## The linear-field assumption in the effective cubic nonlinearity

The effective cubic coefficient of a weakly nonlinear composite is an average over the fields of the *linear* composite. This section locates the step at which the actual field is replaced by the linear one, derives the first correction for dilute spheres, and evaluates it near a particle resonance.

### Where the assumption enters

Fields are complex amplitudes with time factor $e^{-i\omega t}$, and permittivities are relative. The premises are the quasi-static equations $\nabla\cdot\mathbf D=0$ and $\mathbf E=-\nabla\phi$, together with the local law at the fundamental frequency

$$\mathbf D/\varepsilon_0=\varepsilon(\mathbf r)\,\mathbf E+\chi(\mathbf r)\,|\mathbf E|^2\mathbf E .$$

On the outer surface $\phi=-\mathbf E_0\cdot\mathbf r$, where $\mathbf E_0$ is a real vector of length $E_0$. Let $\mathbf e$ be the field for the same boundary values with $\chi=0$, and define the linear effective permittivity by $\langle\varepsilon\mathbf e\rangle\cdot\mathbf E_0=\varepsilon_e E_0^2$, where the brackets denote a volume average.

For any divergence-free $\mathbf D'$ and any gradient field $\mathbf E'$ with these boundary values, the divergence theorem gives

$$\langle\mathbf D'\cdot\mathbf E'\rangle=\langle\mathbf D'\rangle\cdot\mathbf E_0 .$$

Apply this first to the actual $\mathbf D$ with $\mathbf E'=\mathbf e$, and then to $\varepsilon\mathbf e$ with $\mathbf E'=\mathbf E$. The second application gives $\langle\varepsilon\,\mathbf e\cdot\mathbf E\rangle=\varepsilon_eE_0^2$, so that the first becomes

$$\frac{\langle\mathbf D\rangle\cdot\mathbf E_0}{\varepsilon_0}=\varepsilon_eE_0^2+\langle\chi\,|\mathbf E|^2\,\mathbf E\cdot\mathbf e\rangle .$$

No expansion in $\chi$ has been made so far. The last term contains the actual field $\mathbf E$ three times and the linear field $\mathbf e$ once. The assumption is the replacement $\mathbf E\to\mathbf e$ in this term. It yields

$$\chi_{\rm eff}=\frac{\langle\chi\,|\mathbf e|^2\,\mathbf e\cdot\mathbf e\rangle}{E_0^4}.$$

The product $\mathbf e\cdot\mathbf e$ carries no complex conjugation. For real fields the average reduces to $\langle\chi|\mathbf e|^4\rangle/E_0^4$.

### Dilute spheres without the replacement

Let spheres with $\varepsilon_2$ and $\chi_2$ occupy a small volume fraction $f$ of a linear host with real $\varepsilon_1>0$. To first order in $f$, each sphere sees the field $\mathbf E_0$. With

$$\Delta=\varepsilon_2+2\varepsilon_1,\qquad g=\frac{3\varepsilon_1}{\Delta},$$

the linear field inside a sphere is $g\mathbf E_0$, and therefore $\chi_{\rm eff}=f\chi_2\,|g|^2g^2$.

The nonlinear sphere also admits a uniform inner field. If $\mathbf E$ is uniform, the sphere acts as a linear one of uniform permittivity $\varepsilon_2+\chi_2|\mathbf E|^2$, and the linear solution applies with that value:

$$\mathbf E=\frac{3\varepsilon_1}{\Delta+\chi_2|\mathbf E|^2}\,\mathbf E_0 .$$

Write $\mathbf E=y\,g\mathbf E_0$ and define

$$s=\frac{\chi_2|g|^2E_0^2}{\Delta}.$$

The field equation then becomes

$$y\,(1+s|y|^2)=1 ,$$

on the branch that starts from $y=1$ at $s=0$. Inserting this field into the average gives a field-dependent coefficient $X(E_0)$ in place of $\chi_{\rm eff}$:

$$\frac{X(E_0)}{\chi_{\rm eff}}=|y|^2y .$$

### The first correction

To first order $y=1-s$, and hence

$$|y|^2y=(1-s)^2(1-s^*)=1-2s-s^*+O(|s|^2).$$

Since $2s+s^*=3\,\mathrm{Re}\,s+i\,\mathrm{Im}\,s$, the result is

$$X(E_0)=f\chi_2|g|^2g^2\left[1-3\,\mathrm{Re}\,s-i\,\mathrm{Im}\,s+O(|s|^2)\right].$$

The relative change of the modulus is $-3\,\mathrm{Re}\,s$, and the change of phase is $-\mathrm{Im}\,s$. Because $s\propto E_0^2$, the composite acquires a quintic term although its constituents have none. An intrinsic term $\eta_2|\mathbf E|^4\mathbf E$ in the spheres would enter at the same order, adding $f\eta_2|g|^4g^2E_0^2$ to $X$; the law assumed above sets $\eta_2=0$.

The expansion parameter has the modulus

$$|s|=\frac{9\varepsilon_1^2\,|\chi_2|E_0^2}{|\Delta|^3}.$$

Smallness of $|\chi_2|E_0^2$ compared with $|\varepsilon_2|$ is therefore not the criterion. The ratio of $|s|$ to $|\chi_2|E_0^2/|\varepsilon_2|$ is $|\varepsilon_2||g|^2/|\Delta|$, which grows as $|\Delta|$ falls at fixed $\varepsilon_1$ and $|\varepsilon_2|$.

At the resonance condition $\mathrm{Re}\,\Delta=0$, with $\mathrm{Im}\,\varepsilon_2>0$, a real $\chi_2$ makes $s$ imaginary. The first correction is then a pure phase. A positive imaginary $\chi_2$ makes $s$ real and positive: the added absorption lowers the inner field, and the modulus of $X$ falls by the fraction $3s$.

### Size for gold particles in silica, as a model

Consider a model of gold nanospheres in silica whose parameters are all assumed, so that the results belong to the model. The host has $\varepsilon_1=$ 2.25. The spheres have $\mathrm{Re}\,\varepsilon_2=$ −4, $\mathrm{Im}\,\varepsilon_2=$ 2.5 and $|\chi_2|=$ 10⁻¹⁷ m²/V². The applied amplitude is $E_0=$ 3 × 10⁷ V/m.

These values give $\mathrm{Re}\,\Delta=$ 0.500 and $\mathrm{Im}\,\Delta=$ 2.50, which places the model near resonance. The local-field enhancement is $|g|^4=$ 49.1, and the expansion parameter is $|s|=$ 0.0247. This is 13.0 times the bulk estimate $|\chi_2|E_0^2/|\varepsilon_2|$.

The phase of $\chi_2$ decides how the correction divides between modulus and phase. The table compares the first-order results with the full solution, obtained from the cubic equation for $p=|y|^2$,

$$p\left(1+2p\,\mathrm{Re}\,s+p^2|s|^2\right)=1,\qquad \frac{X}{\chi_{\rm eff}}=\frac{p}{1+sp}.$$

| Change relative to $\chi_{\rm eff}$ | $\chi_2$ real, positive | $\chi_2$ imaginary, positive |
|---|---|---|
| Modulus, first order (%) | −1.46 | −7.28 |
| Modulus, full (%) | −1.51 | −6.65 |
| Phase, first order (rad) | 0.0243 | −0.00485 |
| Phase, full (rad) | 0.0239 | −0.00453 |

In all four comparisons, the first-order value differs from the full one by less than a tenth of itself. The modulus changes more for the imaginary coefficient, while the phase changes more for the real one.

The change of the modulus $|X/\chi_{\rm eff}|$ is plotted against the applied amplitude $E_0$ for positive real and positive imaginary $\chi_2$, with $\varepsilon_1=$ 2.25, $\mathrm{Re}\,\varepsilon_2=$ −4, $\mathrm{Im}\,\varepsilon_2=$ 2.5 and $|\chi_2|=$ 10⁻¹⁷ m²/V² held fixed. As the field grows, the first-order result overstates the fall for the imaginary coefficient and slightly understates it for the real one.

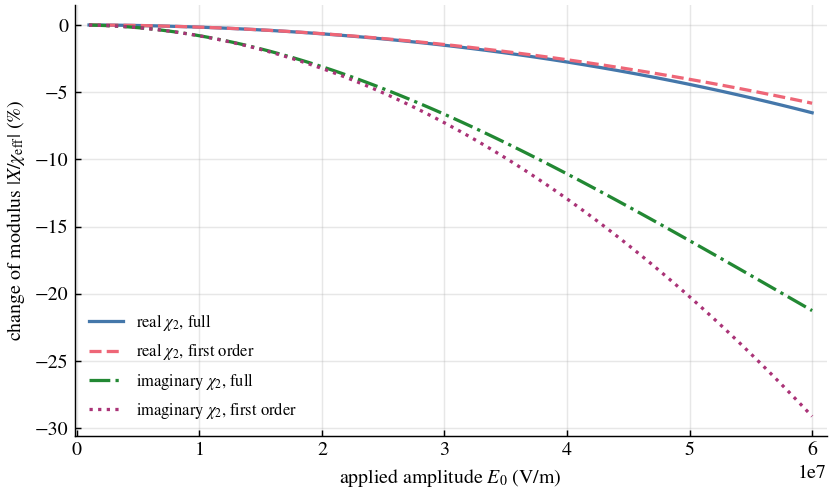

### A limit on the usable field

For an arbitrary phase of $\chi_2$, the modulus of the first correction is at most $3|s|$. Requiring $3|s|\le t$ gives

$$E_0^2\le\frac{t\,|\Delta|^3}{27\,\varepsilon_1^2|\chi_2|}.$$

For a tolerance $t=$ 0.05, the model permits amplitudes up to 2.46 × 10⁷ V/m. At this limit the nonlinear part of the effective permittivity, evaluated with the linear fields, has the modulus

$$|\chi_{\rm eff}|E_0^2=\frac{3f\varepsilon_1^2\,t}{|\Delta|}.$$

For an assumed volume fraction $f=$ 0.01 it equals 0.00298.

The coefficient $\chi_2$ has cancelled. At fixed $\varepsilon_1$, $\varepsilon_2$ and $f$, a larger $|\chi_2|$ reaches the same permittivity change at a lower field, but does not raise the change available within the tolerance. At fixed $\varepsilon_1$, approaching resonance raises that change as $1/|\Delta|$, while the permitted $E_0^2$ shrinks as $|\Delta|^3$.